# From the Langevin equation to the Klein–Kramers equation and the Josephson phase

I consider a classical particle of constant mass $m$, position $x$ and velocity $v$ in a smooth, time-independent potential $V(x)$. It obeys the Langevin equation

$$\dot x=v,\qquad m\dot v=-V'(x)-m\gamma v+\xi(t),\tag{1}$$

with a constant damping rate $\gamma>0$. I take the random force to be Gaussian and independent of the initial state, with

$$\langle\xi(t)\rangle=0,\qquad\langle\xi(t)\xi(s)\rangle=2D\,\delta(t-s).\tag{2}$$

For now the constant $D>0$ is free. The bath temperature is $T$, and $k$ is Boltzmann's constant. The energy is $E=\tfrac12mv^2+V(x)$, and an integral without limits runs over all $x$ and $v$.

The coordinate lives either on the line, with $V$ rising fast enough that $Z=\int e^{-E/kT}$ is finite, or on a circle, with $V$ periodic. I assume that the probability density $P(x,v,t)$ is smooth, positive and normalised, and periodic in the second case. I also assume that it decays fast enough for the integrals below to converge and for their boundary terms at infinity to vanish.

## Problem 1. The moments of a short step

*Starting from a given point $(x,v)$, find the moments of the increments $\Delta x$ and $\Delta v$ to first order in the time step $\tau$.*

**Solution.** The impulse delivered by the noise is $W=\int_t^{t+\tau}\xi(s)\,ds$. It is linear in $\xi$ and hence Gaussian. By (2),

$$\langle W\rangle=0,\qquad\langle W^2\rangle=\int_t^{t+\tau}\!\!\int_t^{t+\tau}2D\,\delta(s-s')\,ds\,ds'=2D\tau .$$

So $W$ is of order $\tau^{1/2}$, and the velocity wanders by that order during the step. Integrating (1) gives

$$\Delta x=v\tau+O(\tau^{3/2}),\qquad\Delta v=-\Big(\frac{V'}{m}+\gamma v\Big)\tau+\frac Wm+O(\tau^{3/2}),$$

where the remainders are meant in the root-mean-square sense. As $\tau\to0$,

$$\frac{\langle\Delta x\rangle}{\tau}\to v,\qquad\frac{\langle\Delta v\rangle}{\tau}\to-\frac{V'}{m}-\gamma v,\qquad\frac{\langle\Delta v^2\rangle}{\tau}\to\frac{2D}{m^2}.\tag{3}$$

The moments $\langle\Delta x^2\rangle$ and $\langle\Delta x\,\Delta v\rangle$ are $O(\tau^2)$. Because $W$ is Gaussian, $\langle|W|^n\rangle$ is proportional to $\tau^{n/2}$, so moments of third and higher order are $O(\tau^{3/2})$ or smaller. All of these vanish after division by $\tau$.

I check the counting with $V=0$, where (1) is linear. A unit impulse received a time $s$ before the end of the step changes the final velocity by $e^{-\gamma s}/m$ and the final position by $(1-e^{-\gamma s})/m\gamma$. With (2), the variances and the covariance are

$$\sigma_{vv}=\frac{2D}{m^2}\int_0^\tau e^{-2\gamma s}ds=\frac{2D\tau}{m^2}+O(\tau^2),$$

$$\sigma_{xv}=\frac{2D}{m^2\gamma}\int_0^\tau e^{-\gamma s}(1-e^{-\gamma s})\,ds=\frac{D\tau^2}{m^2}+O(\tau^3),$$

$$\sigma_{xx}=\frac{2D}{m^2\gamma^2}\int_0^\tau(1-e^{-\gamma s})^2ds=\frac{2D\tau^3}{3m^2}+O(\tau^4).$$

The first reproduces (3), and the other two have no term linear in $\tau$.

## Problem 2. The equation for the density

*Turn the moments (3) into an evolution equation for $P$.*

**Solution.** The state at time $t$ is fixed by the initial state and the earlier noise. The noise in the next step is uncorrelated with the earlier noise and, being Gaussian, independent of it. I may therefore average in two stages: first over the step at fixed $(x,v)$, then over $(x,v)$ with weight $P$.

Let $f(x,v)$ be a smooth function that vanishes outside a bounded region. Its change in one step is

$$\Delta f=\Delta x\,\partial_xf+\Delta v\,\partial_vf+\tfrac12\Delta v^2\,\partial_v^2f+\dots$$

By Problem 1, the omitted terms contribute nothing to $\langle\Delta f\rangle/\tau$ in the limit $\tau\to0$. Hence

$$\frac{d\langle f\rangle}{dt}=\int P\left[v\,\partial_xf-\Big(\frac{V'}{m}+\gamma v\Big)\partial_vf+\frac{D}{m^2}\,\partial_v^2f\right].\tag{4}$$

The left side is also $\int f\,\partial_tP$. On the right I integrate by parts, once in each first-derivative term and twice in the last term. The result holds for arbitrary $f$, so the factors multiplying $f$ agree:

$$\partial_tP=-\partial_x(vP)+\partial_v\Big[\Big(\frac{V'}{m}+\gamma v\Big)P\Big]+\frac{D}{m^2}\,\partial_v^2P.$$

The right side is a divergence in the $(x,v)$ plane, so the normalisation is conserved. Since $v$ does not depend on $x$, nor $V'$ on $v$, I can regroup it as

$$\partial_tP=\mathcal SP+\partial_v\Big[\gamma vP+\frac{D}{m^2}\,\partial_vP\Big],\qquad\mathcal S=-v\,\partial_x+\frac{V'}{m}\,\partial_v.\tag{5}$$

I call $\mathcal S$ the streaming operator and the remaining part the bath term. Two properties of $\mathcal S$ will be needed. First, $\mathcal SE=-vV'+V'v=0$, so by the chain rule $\mathcal S$ annihilates any function of $E$. Second, $\mathcal Sg$ is a divergence for any function $g$, so $\int\mathcal Sg=0$ when the boundary terms vanish.

## Problem 3. The noise strength

*For which $D$ is the Maxwell–Boltzmann density $P_{\rm eq}=Z^{-1}e^{-E/kT}$ stationary?*

**Solution.** The streaming term vanishes, because $P_{\rm eq}$ is a function of $E$. In the bath term I use $\partial_vP_{\rm eq}=-(mv/kT)P_{\rm eq}$. The right side of (5) becomes

$$\Big(\gamma-\frac{D}{mkT}\Big)\partial_v(vP_{\rm eq})=\Big(\gamma-\frac{D}{mkT}\Big)\Big(1-\frac{mv^2}{kT}\Big)P_{\rm eq}.$$

This vanishes for all $v$ if and only if the first bracket does. Thus $P_{\rm eq}$ is stationary if and only if

$$D=m\gamma kT,\qquad\text{that is,}\qquad\langle\xi(t)\xi(s)\rangle=2m\gamma kT\,\delta(t-s).\tag{6}$$

This is the fluctuation–dissipation relation.

From here on I impose (6). Equation (5) becomes the **Klein–Kramers equation**,

$$\boxed{\frac{\partial P}{\partial t}=-v\frac{\partial P}{\partial x}+\frac{V'(x)}{m}\frac{\partial P}{\partial v}+\gamma\frac{\partial}{\partial v}\left[vP+\frac{kT}{m}\frac{\partial P}{\partial v}\right]}\tag{7}$$

The assumed decay of $P$ lets me put $f=E$ in (4), which gives the energy balance

$$\frac{d\langle E\rangle}{dt}=\frac Dm-m\gamma\langle v^2\rangle=\gamma\big(kT-m\langle v^2\rangle\big).$$

The noise supplies the constant mean power $\gamma kT$, and friction removes $m\gamma\langle v^2\rangle$. The mean energy rises when $m\langle v^2\rangle<kT$ and falls when $m\langle v^2\rangle>kT$, so it can change in either direction.

## Problem 4. The free energy never increases

*Define*

$$F[P]=\int P\,(E+kT\ln P).\tag{8}$$

*Show that $F$ does not increase under (7), find its minimum, and show that $P_{\rm eq}$ is the unique stationary density.*

**Solution.** Inside the logarithm I measure $P$ in a fixed unit; changing that unit adds a constant to $F$. I introduce

$$\mu=E+kT\ln P,\qquad u=\frac1m\,\partial_v\mu=v+\frac{kT}{m}\,\partial_v\ln P.$$

Equation (7) then reads $\partial_tP=\mathcal SP+\gamma\,\partial_v(Pu)$. Differentiating (8) gives $dF/dt=\int(\mu+kT)\,\partial_tP$, and the constant $kT$ drops out because the normalisation is conserved.

Streaming contributes nothing. Indeed $E\,\mathcal SP=\mathcal S(EP)$ and $(\ln P)\,\mathcal SP=\mathcal S(P\ln P-P)$, and both integrate to zero by Problem 2. In the bath term I integrate by parts once:

$$\frac{dF}{dt}=\gamma\int\mu\,\partial_v(Pu)=-\gamma\int Pu\,\partial_v\mu.$$

With $\partial_v\mu=mu$ this is

$$\boxed{\frac{dF}{dt}=-m\gamma\int P\Big(v+\frac{kT}{m}\,\partial_v\ln P\Big)^2\le0}\tag{9}$$

For the minimum I substitute $E=-kT\ln(ZP_{\rm eq})$ into (8). With $F_{\rm eq}=-kT\ln Z$,

$$F-F_{\rm eq}=kT\int P\ln\frac{P}{P_{\rm eq}}\ \ge\ kT\int(P-P_{\rm eq})=0.\tag{10}$$

I used $\ln y\ge1-1/y$, which is an equality at $y=1$ and strict elsewhere. The minimum is therefore attained at $P=P_{\rm eq}$ and at no other density. The same inequality gives $\int P\ln(P/Q)\ge0$ for any positive normalised density $Q$.

Now let $P$ be stationary. Then $dF/dt=0$, and (9) forces $u=0$ everywhere. Integrating this condition over $v$ gives

$$P=n(x)\,e^{-mv^2/2kT}$$

with some positive function $n$. The bath term vanishes for this form, so stationarity requires

$$\mathcal SP=-v\Big(n'+\frac{V'}{kT}\,n\Big)e^{-mv^2/2kT}=0.$$

Hence $n\propto e^{-V/kT}$, and normalisation gives $P=P_{\rm eq}$.

## Problem 5. A time-dependent solution

*For $V=\tfrac12m\omega^2x^2$, find solutions of the form $P=P_{\rm eq}\big(x-X(t),\,v-Y(t)\big)$ and check (9) on them.*

**Solution.** Up to a constant,

$$\ln P=-\frac{m}{2kT}\big[(v-Y)^2+\omega^2(x-X)^2\big],$$

so $u=Y$, independent of $x$ and $v$. The three parts of (7), each divided by $mP/kT$, are

$$\begin{aligned}\text{time derivative:}&\quad\omega^2(x-X)\dot X+(v-Y)\dot Y,\\ \text{streaming:}&\quad\omega^2(x-X)Y-\omega^2(v-Y)X,\\ \text{bath:}&\quad-\gamma(v-Y)Y.\end{aligned}$$

Matching the coefficients of $x-X$ and $v-Y$ gives

$$\dot X=Y,\qquad\dot Y=-\omega^2X-\gamma Y.$$

The centre of the density follows the damped motion without noise. A shift leaves $\int P\ln P$ unchanged and raises the mean energy by the energy of the centre, so

$$F-F_{\rm eq}=\tfrac12mY^2+\tfrac12m\omega^2X^2,\qquad\frac{dF}{dt}=mY(\dot Y+\omega^2X)=-m\gamma Y^2.$$

This agrees with (9) for $u=Y$.

For $\gamma<2\omega$ one solution is $X=Ae^{-\gamma t/2}\sin\Omega t$, with amplitude $A\ne0$ and $\Omega^2=\omega^2-\gamma^2/4$. At each turning point $Y=0$ while $X\ne0$. There $dF/dt$ vanishes although $F>F_{\rm eq}$. A vanishing slope at one instant thus does not imply equilibrium, which is why the uniqueness proof in Problem 4 needs the streaming term.

The excess free energy falls like a staircase, flat at each turning point, where its kinetic part $\tfrac12mY^2$ vanishes and only the potential part $\tfrac12m\omega^2X^2$ is left. I plot $F-F_{\rm eq}$ and these two parts against $\omega t$ for this solution with $\gamma=\omega/3$, in units of the initial excess $\tfrac12m\Omega^2A^2$. After each turning point, streaming converts potential into kinetic energy and the descent resumes.

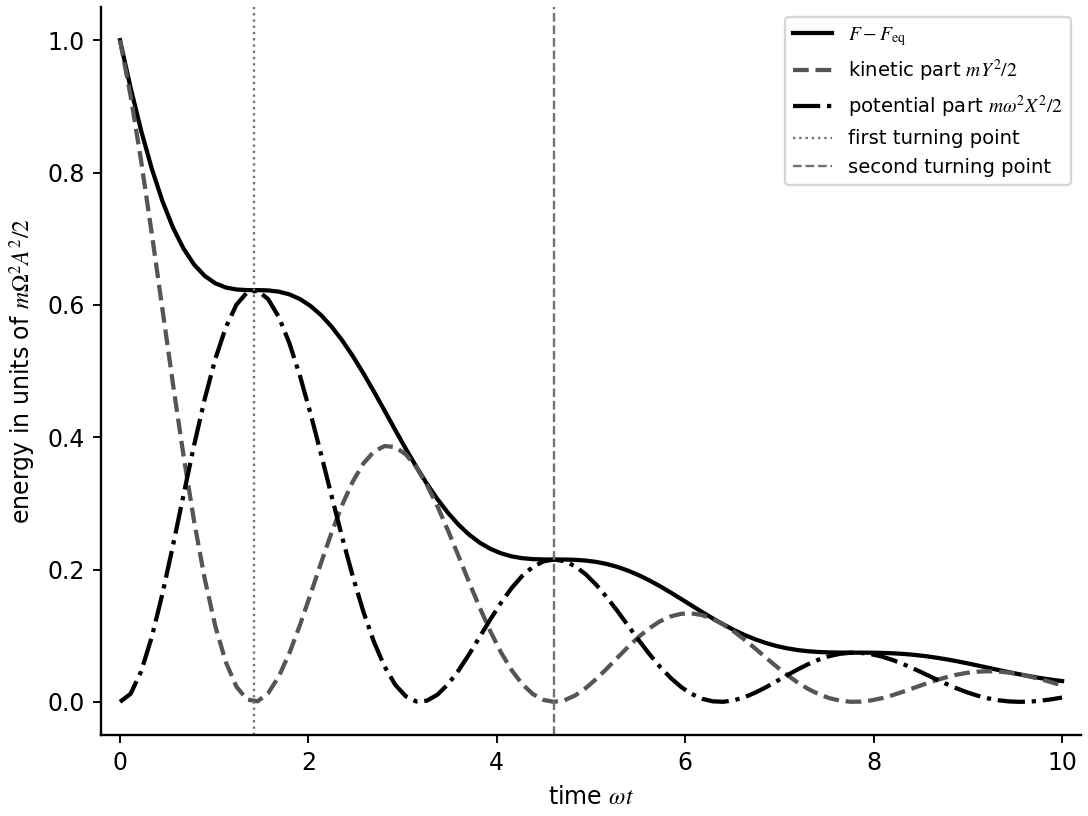

## Problem 6. The junction as a Brownian particle

*Describe an Nb/AlOx/Nb junction by the resistively and capacitively shunted junction (RCSJ) model. Find its Klein–Kramers equation and the strength of its current noise.*

**Solution.** The model consists of three parallel elements: a constant capacitance $C$, a constant resistance $R$, and a Josephson element carrying the supercurrent $I_c\sin\varphi$ with $I_c>0$. I treat the phase difference $\varphi$ as a classical variable. The voltage $U$ follows from the Josephson relation

$$U=\lambda\dot\varphi,\qquad\lambda=\frac{\hbar}{2e},$$

where $e$ is the elementary charge. A source supplies a constant bias current $I_b$. The resistor adds a noise current $I_n$, which I take to be Gaussian, white, of zero mean and independent of the bias. Kirchhoff's current law gives

$$C\dot U+\frac UR+I_c\sin\varphi=I_b+I_n(t).$$

Multiplying by $\lambda$ and eliminating $U$, I get

$$C\lambda^2\ddot\varphi=-\lambda(I_c\sin\varphi-I_b)-\frac{\lambda^2}{R}\,\dot\varphi+\lambda I_n.$$

This is (1) with the following identifications, in which $E_J=\lambda I_c$ is the Josephson energy.

| Particle | Junction |
|---|---|
| $x$ | $\varphi$ |
| $v$ | $U/\lambda$ |
| $m$ | $C\lambda^2$ |
| $\gamma$ | $1/RC$ |
| $V$ | $-E_J\cos\varphi-\lambda I_b\varphi$ |
| $\xi$ | $\lambda I_n$ |

The kinetic energy becomes the charging energy $\tfrac12CU^2$. I identify phases that differ by $2\pi$, so the coordinate lives on a circle. At zero bias $V$ is periodic, and requiring equilibrium at temperature $T$ imposes (6):

$$\langle I_n(t)I_n(s)\rangle=\frac{2m\gamma kT}{\lambda^2}\,\delta(t-s)=\frac{2kT}{R}\,\delta(t-s).\tag{11}$$

This is the Johnson–Nyquist noise of the resistor. The capacitance has cancelled, and $I_c$ does not enter.

From now on $P$ is the density in $(\varphi,U)$. The change of variable has a constant Jacobian, and $\partial_v=\lambda\,\partial_U$, so (7) becomes

$$\frac{\partial P}{\partial t}=-\frac U\lambda\frac{\partial P}{\partial\varphi}+\frac{I_c\sin\varphi-I_b}{C}\frac{\partial P}{\partial U}+\frac{1}{RC}\frac{\partial}{\partial U}\left[UP+\frac{kT}{C}\frac{\partial P}{\partial U}\right].\tag{12}$$

The derivation of (5) involves the potential through $V'$, which is periodic for any bias. Equation (12) therefore holds on the circle for $I_b\ne0$ too.

## Problem 7. Equilibrium and relaxation at zero bias

*Take a model junction with the assumed parameters $I_c$ = 2 µA, $C$ = 1 pF and $R$ = 200 Ω, at $T$ = 4.2 K and $I_b=0$. Find its equilibrium fluctuations. Then let a sudden charge pulse shift the voltage by $U_0$ = 10 µV, and bound the later mean voltage.*

**Solution.** All the numbers that follow belong to this model and its assumed parameters. The damping rate is $\gamma$ = 5 ns⁻¹. The Josephson energy is $E_J$ = 4.11 meV, so that $b=E_J/kT$ = 11.4.

By Problem 4 the unique stationary density is

$$P_{\rm eq}=\frac{e^{b\cos\varphi}}{2\pi\mathcal I_0(b)}\sqrt{\frac{C}{2\pi kT}}\;e^{-CU^2/2kT},$$

where $\mathcal I_n(b)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{b\cos\varphi}\cos n\varphi\,d\varphi$ is the modified Bessel function of integer order $n$. The density factorises, so phase and voltage are independent in equilibrium. Their moments are

$$\langle U^2\rangle=\frac{kT}{C},\qquad\langle\cos\varphi\rangle=\frac{\mathcal I_1(b)}{\mathcal I_0(b)},\qquad\langle\sin^2\varphi\rangle=\frac{\langle\cos\varphi\rangle}{b}.$$

The last follows by parts from $b\sin\varphi\,e^{b\cos\varphi}=-\partial_\varphi e^{b\cos\varphi}$. I obtain a root-mean-square voltage of 7.61 µV, a mean $\cos\varphi$ of 0.955, and a root-mean-square supercurrent of 0.580 µA. None of these depends on $R$.

For the relaxation I rewrite (9) in circuit variables. With $w=\lambda u$ and $m\gamma=\lambda^2/R$,

$$\frac{dF}{dt}=-\frac{\langle w^2\rangle}{R},\qquad w=U+\frac{kT}{C}\,\partial_U\ln P.\tag{13}$$

Just after the pulse, $P=P_{\rm eq}(\varphi,U-U_0)$. The shift leaves $\int P\ln P$ and the phase distribution unchanged, and it gives $w=U_0$. At that moment

$$F-F_{\rm eq}=\tfrac12CU_0^2,\qquad\frac{dF}{dt}=-\frac{U_0^2}{R}.$$

The excess free energy is 0.312 meV, or 0.862 in units of $kT$. It initially falls at the rate 0.500 pW.

To bound the mean voltage at a later time, I put $a=\langle U\rangle$ and $Q=P_{\rm eq}(\varphi,U-a)$. Then $kT\ln(Q/P_{\rm eq})=C(aU-a^2/2)$, whose average over $P$ is $\tfrac12Ca^2$. Splitting the logarithm in (10) gives

$$F-F_{\rm eq}=kT\int P\ln\frac PQ+\tfrac12Ca^2\ \ge\ \tfrac12C\langle U\rangle^2.$$

By (13) the left side never exceeds its initial value $\tfrac12CU_0^2$. Hence $|\langle U\rangle|$ stays at or below 10 µV at all later times, in the full cosine potential.

## Problem 8. The biased junction

*Apply a bias $I_b$ = 1 µA, smaller than $I_c$, to the same model junction. Can a stationary state have zero mean voltage?*

**Solution.** The function $e^{-E/kT}$, formed with the tilted potential, still makes the right side of (12) vanish at every point. However, it grows by the factor $\exp(2\pi\lambda I_b/kT)$ when $\varphi$ advances by $2\pi$, and here the exponent is 35.7. It is not periodic, so it is not a density on the circle.

The proof of (9) used a periodic energy. I therefore build the functional from the untilted energy,

$$F_0=\int P\,(E_0+kT\ln P),\qquad E_0=\tfrac12CU^2-E_J\cos\varphi.$$

The terms of (12) without $I_b$ contribute $-\langle w^2\rangle/R$, as in (13). The bias term contributes

$$-\frac{I_b}{C}\int(E_0+kT\ln P)\,\partial_UP=\frac{I_b}{C}\int(CUP+kT\,\partial_UP)=I_b\langle U\rangle.$$

Together,

$$\frac{dF_0}{dt}=I_b\langle U\rangle-\frac{\langle w^2\rangle}{R}.\tag{14}$$

Thus $F_0$ can rise, but no faster than the mean power $I_b\langle U\rangle$ delivered by the source.

In a stationary state the left side of (14) is zero. Also $\langle w\rangle=\langle U\rangle$, because $\int\partial_UP=0$. Subtracting $\langle U\rangle^2$ from both sides of $I_bR\langle U\rangle=\langle w^2\rangle$ gives

$$\langle U\rangle\big(I_bR-\langle U\rangle\big)=\big\langle(w-\langle w\rangle)^2\big\rangle\ge0.\tag{15}$$

Suppose the right side were zero. Then $w$ would equal a constant $a$, and $P=n(\varphi)\,e^{-C(U-a)^2/2kT}$. Inserting this into the stationary form of (12) gives

$$\frac U\lambda\frac{n'}{n}+\frac{U-a}{kT}\Big(I_c\sin\varphi-I_b+\frac aR\Big)=0$$

for all $U$ and $\varphi$. There are two cases.

- If $a=0$, then $n\propto e^{-V/kT}$, which is not periodic for $I_b\ne0$.
- If $a\ne0$, setting $U=a$ gives $n'=0$. The bracket must then vanish for all $\varphi$, which is impossible for $I_c>0$.

The inequality in (15) is therefore strict. For $I_b>0$ and $T>0$, every stationary density that meets my premises has

$$0<\langle U\rangle<I_bR.$$

The model junction thus has no stationary state of zero mean voltage, although its bias is below $I_c$. In a stationary state its phase advances at the positive mean rate $\langle U\rangle/\lambda$, and its mean voltage lies strictly between zero and 200 µV.